# Eddy-current film thickness: what error does the thin-film assumption leave, and does it bring lift-off back?

## Question

I am modelling an eddy-current sensor that follows a copper film during chemical-mechanical polishing. The coil is represented by a single spatial frequency, with wavenumber $k$ = 500 m⁻¹, and is driven at 2 MHz. The film has thickness $t$ = 1 µm. I represent it by a uniform nonmagnetic conductor with an assumed conductivity $\sigma$ = 5 × 10⁷ S/m, so all numbers belong to that model.

For a film much thinner than the skin depth $\delta=\sqrt{2/(\omega\mu_0\sigma)}$, the impedance added to the coil is

$$\Delta Z=\Delta R+i\omega\,\Delta L=C\,\frac{X}{1+iX},\qquad X=\frac{\omega\mu_0\sigma t}{2k},\tag{1}$$

where the real constant $C$ contains the coupling and the lift-off. As the thickness changes, $\Delta Z$ moves on a semicircle with the largest loss at $X=1$. The ratio $\rho=-\omega\Delta L/\Delta R$ equals $X$ whatever $C$ is, so it gives the thickness without knowledge of the lift-off.

My parameters give $X$ = 0.790 and $\delta$ = 50.3 µm, so $t/\delta$ is 1.99 per cent. Where does the thinness of the film enter the derivation, and what is the first correction when I drop it? Should I expect a thickness error of order $t/\delta$, and does the correction make $\rho$ depend on lift-off?

## Answer

There is no term of order $t/\delta$, and the lift-off cancels from $\rho$ at any thickness. With the thin-film assumption dropped, the ratio becomes

$$\rho=X\left[1-\frac{kt}{3}-\frac{4}{45}\left(\frac{t}{\delta}\right)^4+\dots\right].$$

For your parameters the first correction is $-kt/3$, which makes the thickness read low by 0.167 nm. The derivation below keeps the thickness finite from the start, so that the assumption appears as a single step.

### 1. Model and conventions

All fields vary as $e^{i\omega t}$, so an inductance has impedance $+i\omega L$. Displacement current is omitted, and the permeability is $\mu_0$ everywhere. The film fills $0<z<t$, is laterally unbounded, and obeys Ohm's law with a real, uniform $\sigma$. The pad on one side and the substrate on the other are taken to be nonconducting.

The coil is a flat winding in the plane $z=-h$, where $h$ is the lift-off, measured to the near face of the film. Its wires run along $y$ and carry a current $I$, with a signed number of wires per unit length $n_0\cos kx$. Impedances refer to an area $S$ of this periodic winding that contains a whole number of periods.

The vector potential then has the form $A(z)\cos kx$ and points along $y$, as does the current density $J(z)\cos kx$. Since the current does not vary along its own direction, no charge accumulates and the electric field is $-i\omega$ times the vector potential. Ampère's law reads

$$A''-k^2A=-\mu_0J,$$

and its solution that decays on both sides is

$$A(z)=\frac{\mu_0}{2k}\int e^{-k|z-z'|}\,J(z')\,dz'.\tag{2}$$

The winding alone therefore produces $(\mu_0n_0I/2k)\,e^{-k|z+h|}$. Its value at the near face of the film is

$$A_0=\frac{\mu_0n_0I}{2k}\,e^{-kh}.$$

The flux linked by the winding is the integral of the wire density times the vector potential over the area $S$. Because $\cos^2kx$ averages to $1/2$, this flux is $Sn_0A(-h)/2$. Without the film, the inductance is thus $L_0=\mu_0n_0^2S/(4k)$.

### 2. The equation for a film of any thickness

Inside the film $J=-i\omega\sigma A$. Introduce the scaled depth $s=z/t$, the scaled potential $a(s)=A/A_0$, and two measures of the thickness,

$$\kappa=kt,\qquad \theta=\frac{t^2}{\delta^2}=\kappa X.$$

The last equality follows from the definitions of $\delta$ and $X$. Adding the potential of the winding to that of the eddy currents, both taken from (2), gives

$$a(s)=e^{-\kappa s}-iX\int_0^1e^{-\kappa|s-s'|}\,a(s')\,ds'.\tag{3}$$

On the coil's side of the film, $z<0$, the eddy currents contribute $\Gamma A_0e^{kz}$, with the reflection coefficient

$$\Gamma=-iX\int_0^1e^{-\kappa s}\,a(s)\,ds.$$

At the winding this is $\Gamma e^{-2kh}$ times the winding's own potential, so the flux changes by $L_0I\,\Gamma e^{-2kh}$. Multiplying by $i\omega/I$ gives the added impedance:

$$\Delta Z=iC\,\Gamma=CX\int_0^1e^{-\kappa s}\,a(s)\,ds,\qquad C=\omega L_0e^{-2kh}.\tag{4}$$

This settles the question about lift-off. Equation (3) does not contain $h$, so neither does $a(s)$. The lift-off enters (4) through the real factor $C$, which cancels between the imaginary and real parts. **In the single-wavenumber model, $\rho$ is independent of lift-off for a film of any thickness.** For example, raising the lift-off by 0.1 mm lowers both $\Delta R$ and $-\omega\Delta L$ by 9.52 per cent and leaves their ratio unchanged.

### 3. Where the assumption enters

Equations (3) and (4) contain three exponentials. The first describes the decay of the driving field across the film. The second, the kernel, describes the coupling between eddy currents at two different depths. The third describes the weaker coupling of deeper currents back to the coil.

**The thin-film assumption is the step of replacing all three exponentials by 1.** It collapses the film to a sheet of conductance $\sigma t$ at $z=0$. The right side of (3) is then independent of $s$, so $a$ is a constant that satisfies $a=1-iXa$. Inserting $a=1/(1+iX)$ in (4) gives (1), with the components

$$\Delta R=C\,\frac{X}{1+X^2},\qquad -\omega\Delta L=C\,\frac{X^2}{1+X^2}.$$

Their ratio is $X$. They satisfy $\Delta R^2+(\omega\Delta L+C/2)^2=(C/2)^2$, which for $X>0$ is a semicircle running from $0$ to $-iC$. At fixed frequency and lift-off, $C$ is constant, and $\Delta R$ has its maximum $C/2$ at $X=1$.

The replacement changes each exponential by at most $\kappa$. In (3) the kernel is multiplied by $X$, so the coefficient of $a$ in that term changes by at most $\kappa X=\theta$. The assumption therefore involves two small parameters:

$$kt\ll1\qquad\text{and}\qquad t^2/\delta^2\ll1.$$

The film is taken to be thin compared with the skin depth and also compared with $1/k$, the decay length of the coil's field in empty space. In your setting $\kappa$ = 5.00 × 10⁻⁴ and $\theta$ = 3.95 × 10⁻⁴.

### 4. Dropping the assumption

Inside the film, Ampère's law becomes

$$\frac{d^2a}{ds^2}=u^2a,\qquad u^2=\kappa^2+2i\theta.$$

The potential and its derivative are continuous at both faces, because the permeability is uniform and the current density is finite. In front of the film $a=e^{-\kappa s}+\Gamma e^{\kappa s}$, and behind it $a$ is proportional to $e^{-\kappa s}$. With a prime now denoting $d/ds$, the boundary conditions are

$$\kappa a(0)-a'(0)=2\kappa,\qquad a'(1)=-\kappa a(1).$$

The combination $u\cosh u(1-s)+\kappa\sinh u(1-s)$ satisfies the differential equation and the second condition. For this combination, the left side of the first condition equals

$$(u^2+\kappa^2)\sinh u+2\kappa u\cosh u.$$

Since $u^2+\kappa^2=2\kappa(\kappa+iX)$, this expression is $2\kappa D\sinh u$, where

$$D=iX+\kappa+u\coth u.\tag{5}$$

The first condition then fixes the normalisation:

$$a(s)=\frac{u\cosh u(1-s)+\kappa\sinh u(1-s)}{D\sinh u}.\tag{6}$$

At the near face $a(0)=(D-iX)/D$, so $\Gamma=a(0)-1=-iX/D$. Equation (4) becomes

$$\Delta Z=C\,\frac{X}{D},\qquad \rho=\frac{\operatorname{Im}D}{\operatorname{Re}D}.\tag{7}$$

Equations (5) to (7) hold for any thickness under the premises of section 1. When $\kappa$ and $\theta$ tend to zero, $u\coth u$ tends to 1 and $D$ reduces to the denominator $1+iX$ of (1).

The absence of a term in $t/\delta$ can be read from (5). The function $u\coth u$ is even in $u$, so its power series contains powers of $u^2=\kappa^2+2it^2/\delta^2$. The skin depth enters through $t^2/\delta^2$, and odd powers of $t/\delta$ cannot occur.

### 5. The first correction

For $|u|<\pi$,

$$u\coth u=1+\frac{u^2}{3}-\frac{u^4}{45}+\dots$$

Insert $u^2=\kappa^2+2i\theta$ and $u^4=\kappa^4-4\theta^2+4i\kappa^2\theta$, and treat $\kappa$ and $\theta$ as independent small quantities. The real part of $D$ is

$$\operatorname{Re}D=1+\kappa+\frac{\kappa^2}{3}+\frac{4\theta^2}{45}+O(\kappa^4,\kappa^2\theta^2,\theta^4).$$

The imaginary part is $X+2\theta/3+O(\kappa^2\theta,\theta^3)$. Using $\theta=\kappa X$ to take out a factor $X$ gives

$$\operatorname{Im}D=X\left[1+\frac{2\kappa}{3}+O(\kappa^3,\kappa\theta^2)\right].$$

The impedance thus has a term of first order in $t^2/\delta^2$. Measured against the leading imaginary part $X$, that term is $2kt/3$, from which frequency and conductivity have cancelled.

To divide the two parts, note that

$$\left(1-\frac{\kappa}{3}\right)\left(1+\kappa+\frac{\kappa^2}{3}\right)=1+\frac{2\kappa}{3}-\frac{\kappa^3}{9}.$$

The quotient therefore has no term in $\kappa^2$, and

$$\boxed{\;\frac{\rho}{X}=1-\frac{\kappa}{3}-\frac{4\theta^2}{45}+O(\kappa^3,\kappa\theta^2,\theta^4)\;}\tag{8}$$

With $\kappa=kt$ and $\theta^2=(t/\delta)^4$, this is the formula stated at the start. At fixed $X$ the term $4\theta^2/45=4\kappa^2X^2/45$ is of second order in $\kappa$, so the first correction is $-kt/3$. It contains neither $\omega$ nor $\sigma$. Lowering the frequency to increase the skin depth does not remove it, and its value does not depend on the assumed conductivity.

### 6. Where the sign and the two coefficients come from

**The sign.** Multiply (3) by the complex conjugate $a^*(s)$ and integrate over the film. Define the real quantities

$$P=\int_0^1|a|^2\,ds,\qquad W=\int_0^1\!\!\int_0^1a^*(s)\,e^{-\kappa|s-s'|}\,a(s')\,ds\,ds'.$$

Here $P$ is proportional to the Joule loss and $W$ to the magnetic energy of the eddy currents' own field. The integrated equation says that $\int_0^1e^{-\kappa s}a^*\,ds=P+iXW$. Taking its complex conjugate and using (4),

$$\Delta Z=CX\,(P-iXW),\qquad \frac{\rho}{X}=\frac{W}{P}.\tag{9}$$

For $\kappa>0$ the kernel is below 1 whenever $s\ne s'$. Together with the Cauchy–Schwarz inequality, this gives

$$W<\left(\int_0^1|a|\,ds\right)^2\le P.$$

Hence $\rho<X$ for every positive thickness, whether or not the series converges. Interpreting $\rho$ with the sheet formula underestimates the thickness.

**The coefficient 1/3.** Hold $X$ fixed and write $a=\bar a+\eta(s)$, where $\bar a$ is the mean over the film. By (3), $\eta$ is of order $\kappa$. It has zero mean, so it drops out of any integral in which the exponential is replaced by 1, and it contributes to the integrals in (3) and (4) at order $\kappa^2$.

To first order, the exponentials can therefore be replaced by their averages. The mean depth is $1/2$, and the mean distance between two depths is

$$\int_0^1\!\!\int_0^1|s-s'|\,ds\,ds'=\frac13.$$

Averaging (3) gives $\bar a=1-\kappa/2-iX(1-\kappa/3)\,\bar a$, and (4) gives $\Delta Z=CX(1-\kappa/2)\,\bar a$. Combining them,

$$\Delta Z=C\,(1-\kappa)\,\frac{X}{1+iX(1-\kappa/3)}+O(\kappa^2).\tag{10}$$

This agrees with (7), because $D=(1+\kappa)[1+iX(1-\kappa/3)]$ to first order.

The factor $1-\kappa$ is the expansion of $e^{-2k(t/2)}$. It moves the equivalent sheet to the middle of the film, at lift-off $h+t/2$, and it cancels from $\rho$ as any change of lift-off does. The factor $1-\kappa/3$ is a reduction of the eddy currents' self-inductance. Two current layers are on average $t/3$ apart, so their mutual coupling is weaker by $kt/3$ than in a sheet. This factor changes the phase of $\Delta Z$ and survives in the ratio.

**The coefficient 4/45.** To isolate the skin effect, let $\kappa\to0$ at fixed $\theta$. The kernel becomes 1, so $W=|\bar a|^2$, while $P=|\bar a|^2+\overline{|\eta|^2}$. By (9), the relative deficit of $\rho$ is then the variance of the current across the film divided by its mean square.

In this limit (6) gives

$$a\propto\cosh u(1-s)=1+i\theta(1-s)^2+O(\theta^2).$$

To first order in $\theta$, the skin effect shifts the phase of the current across the film and leaves its magnitude uniform. The variance of $(1-s)^2$ on the unit interval is $1/5-1/9=4/45$. The deficit is therefore $4\theta^2/45$, as in (8).

### 7. What happens to the semicircle

Expanding the real and imaginary parts of (10) at fixed $X$ gives the relative changes of the two signals from their sheet values, which carry the subscript 0:

$$\frac{\Delta R}{\Delta R_0}-1=-\frac{\kappa}{3}\,\frac{3+X^2}{1+X^2},\qquad \frac{\Delta L}{\Delta L_0}-1=-\frac{\kappa}{3}\,\frac{4+2X^2}{1+X^2}.\tag{11}$$

Both signals shrink in magnitude. The second change minus the first is $-\kappa/3$, as (8) requires.

Let $r$ be the distance of $\Delta Z$ from the centre $-iC/2$ of the sheet semicircle. From (7),

$$\frac{r^2}{C^2}-\frac14=\frac{X\,(X-\operatorname{Im}D)}{|D|^2}.$$

To first order, $X-\operatorname{Im}D=-2\kappa X/3$, and $|D|^2$ may be replaced by $1+X^2$. It follows that

$$\frac{r}{C/2}-1=-\frac{4\kappa}{3}\,\frac{X^2}{1+X^2},\tag{12}$$

so the point lies inside the semicircle.

To locate the loss peak, let the thickness vary at fixed $\omega$, $\sigma$ and $h$, so that $\kappa$ and $X$ change together. Their ratio $b=\kappa/X=k^2\delta^2$ stays constant and is taken to be small. Write $D/X=p+im$, where to first order in $b$

$$p=\frac1X+b,\qquad m=1+\frac{2bX}{3},\qquad \frac{\Delta R}{C}=\frac{p}{p^2+m^2}.$$

Setting the derivative with respect to $X$ to zero gives $(p^2-m^2)/X^2=4bpm/3$. Near the peak $X$, $p$ and $m$ all equal 1 to leading order, so this reduces to $p-m=2b/3$. Then $1/X=1+b/3$, and the peak value is $1/(2m)$ to first order:

$$X_{\rm peak}=1-\frac b3,\qquad \Delta R_{\rm peak}=\frac C2\left(1-\frac{2b}{3}\right).\tag{13}$$

In your model $b$ = 6.33 × 10⁻⁴. The sheet formula puts the peak at the thickness $k\delta^2$ = 1.27 µm, and (13) moves it to a thickness smaller by 0.267 nm.

### 8. Size of the correction in your setting

The table compares the first-order expressions with the unexpanded result (7), at $t$ = 1 µm and $X$ = 0.790. Each entry is a relative change from the sheet value.

| Quantity | First order | From (7) |
|---|---|---|
| Added resistance, (11) | −3.720 × 10⁻⁴ | −3.719 × 10⁻⁴ |
| Inductance loss, (11) | −5.387 × 10⁻⁴ | −5.385 × 10⁻⁴ |
| Distance from the centre, (12) | −2.560 × 10⁻⁴ | −2.558 × 10⁻⁴ |
| Ratio $\rho$, (8) | −1.667 × 10⁻⁴ | −1.667 × 10⁻⁴ |

The skin term $4\theta^2/45$ is 1.39 × 10⁻⁸, smaller than $kt/3$ by a factor of 1.2 × 10⁴. After both terms of (8) are included, the remainder in $\rho/X$ is 1.1 × 10⁻¹¹. Taking $t/\delta$ as the relative error would overstate it by a factor of 120.

The two terms in (8) grow differently with thickness, one as $t$ and the other as $t^4$. They are equal at

$$t_\times=\left(\frac{15\,k\,\delta^4}{4}\right)^{1/3},$$

which is 22.9 µm in your model. The next table shows the change from one to the other at the same frequency, wavenumber and conductivity.

The thickness $t$ also varies continuously in the plot, which compares the error $1-\rho/X$ from (7) with the two terms of (8) at $k$ = 500 m⁻¹, 2 MHz and $\sigma$ = 5 × 10⁷ S/m. The error follows $kt/3$ well below $t_\times$ and steepens near it as the skin term takes over, until the expansion fails for $t$ comparable with $\delta$ = 50.3 µm. It stays below $t/\delta$ throughout, by about two orders of magnitude for thin films.

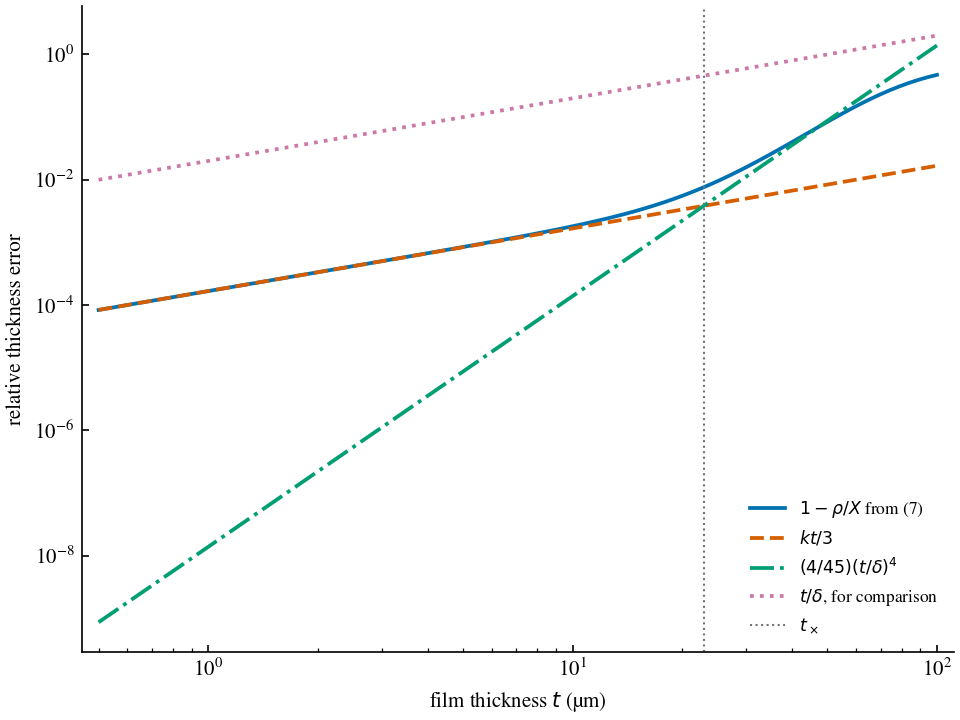

| $t$ (µm) | $X$ | $kt/3$ | $\frac{4}{45}(t/\delta)^4$ | $1-\rho/X$ from (7) |
|---|---|---|---|---|
| 0.1 | 0.0790 | 1.67 × 10⁻⁵ | 1.39 × 10⁻¹² | 1.67 × 10⁻⁵ |
| 1 | 0.790 | 1.67 × 10⁻⁴ | 1.39 × 10⁻⁸ | 1.67 × 10⁻⁴ |
| 10 | 7.90 | 0.00167 | 1.39 × 10⁻⁴ | 0.00180 |
| 30 | 23.7 | 0.00500 | 0.0112 | 0.0159 |

Polishing reduces $t$, so a film that starts at 1 µm stays below $t_\times$, and $kt/3$ remains the larger term. The thickness inferred from the sheet formula is

$$t_{\rm app}=\frac{2k\rho}{\omega\mu_0\sigma}=t\,\frac{\rho}{X}\approx t-\frac{kt^2}{3}.$$

At the starting thickness it is low by 0.167 nm, or 0.0167 per cent. The absolute error falls as $t^2$, and at 0.1 µm it is 0.00167 nm. Differentiating with respect to time shows that the inferred removal rate is low by the fraction $2kt/3$, which is 0.0333 per cent at the start.

To first order the relation is inverted by

$$t\approx t_{\rm app}\left(1+\frac{k\,t_{\rm app}}{3}\right),$$

which requires no knowledge of the lift-off. Applied to the value of $\rho$ from (7) for your 1 µm film, it reduces the magnitude of the relative thickness error from 1.67 × 10⁻⁴ to 6.9 × 10⁻⁸.